Suppose an impurity's zero-phonon line broadens on heating. Does the transition respond to local strain, or to the bare displacement of the impurity? The second is a hypothesis to test: in an ideal crystal a rigid translation cannot change the transition energy.

**1. The event.** Let the coupling be weak and quadratic in the chosen coordinate. The line then broadens because phonons scatter elastically, one absorbed and one emitted at the same frequency. With $\hbar=k_B=1$, the width is

$$\Gamma\propto\int_0^{\Theta}\rho(\omega)^2\,n(n+1)\,d\omega,$$

where $n$ is the Bose occupation, $\Theta$ the Debye cutoff and $\rho$ the density of modes weighted by the squared coupling.

**2. The weight.** For displacement, the mode density $\omega^2$ times the squared amplitude $1/\omega$ gives $\rho\propto\omega$. Strain adds a squared gradient, so $\rho\propto\omega^3$.

**3. The plateaus.** For $\rho\propto\omega^s$ and $T\ll\Theta$, substituting $\omega=xT$ gives $\Gamma\propto T^{2s+1}$. This sets the two levels at the left of the figure.

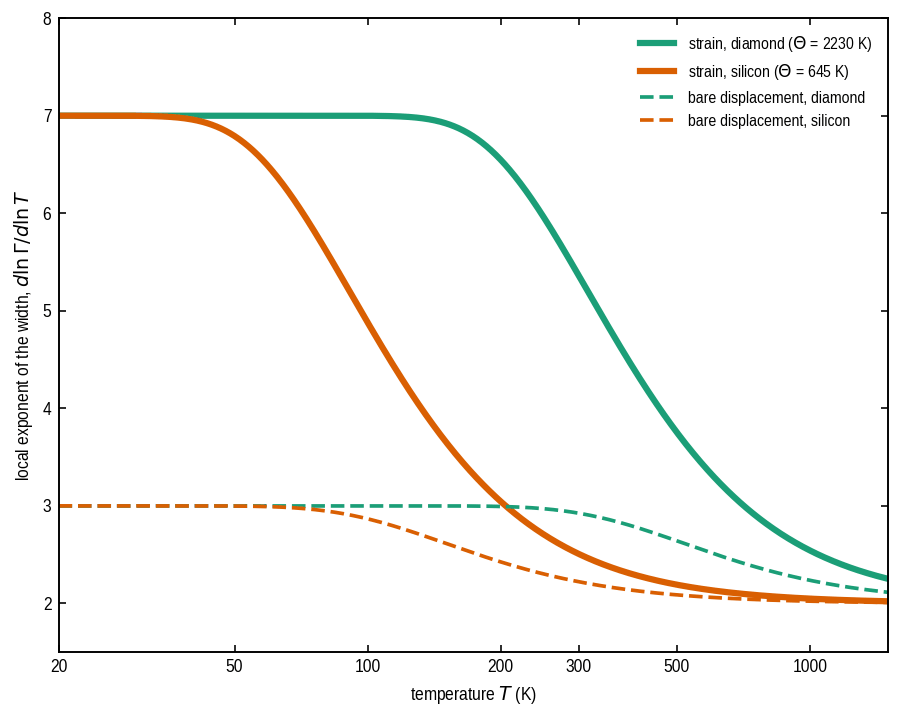

**4. The common floor.** When $T\gg\Theta$, every mode has $n(n+1)\approx(T/\omega)^2$. The factor $T^2$ leaves the integral, and $\rho$ survives only in the prefactor. Solid and dashed curves therefore converge on the right, where the exponent forgets the coupling.

**5. The descent.** In one colour, the solid curve leaves its plateau first. Its integrand carries $\omega^6$ and peaks near $\omega\approx6T$, so it feels the cutoff early; the displacement integrand has its weight at lower frequencies. Only $T/\Theta$ matters, so on the logarithmic axis the teal curves are the orange ones shifted by a factor $2230/645\approx3.5$.

**6. The window.** No dashed curve rises above its own plateau. Follow the solid teal curve down to that height: the temperature there is the upper end of the range in which a single local exponent can exclude displacement coupling in diamond, whatever the cutoff.

**7. The measurement.** Record the line in diamond at 20, 200 and 400 K. Fit Voigt profiles with one shared Gaussian width, which takes up the static inhomogeneous broadening, and from the Lorentzian widths $\Gamma$ form

$$Q=\frac{\Gamma(400)-\Gamma(20)}{\Gamma(200)-\Gamma(20)}.$$

Lorentzian widths add, so the subtraction removes any constant part, such as lifetime broadening, which would otherwise lower the apparent exponent. The thermal width lost with it is negligible: even under a cubic law, it is a thousandth of that at 200 K.

To predict $Q$, average the exponents at the two ends of the doubling. The solid teal curve gives about $(6.5+4.4)/2\approx5.5$, hence $Q\approx2^{5.5}\approx45$. The dashed one gives about 2.9, hence $Q\approx2^{2.9}\approx7.5$. The unknown coupling strength cancels.

Doubling from 700 to 1400 K instead would leave roughly 6 against 5, a poor test. Going much colder keeps the exponents apart but costs signal: on the strain plateau, each halving of $T$ divides the thermal width by 128.

These predictions assume a Debye spectrum and no nearby electronic level. A $Q$ matching neither value would call for revisiting those assumptions, or weak coupling itself.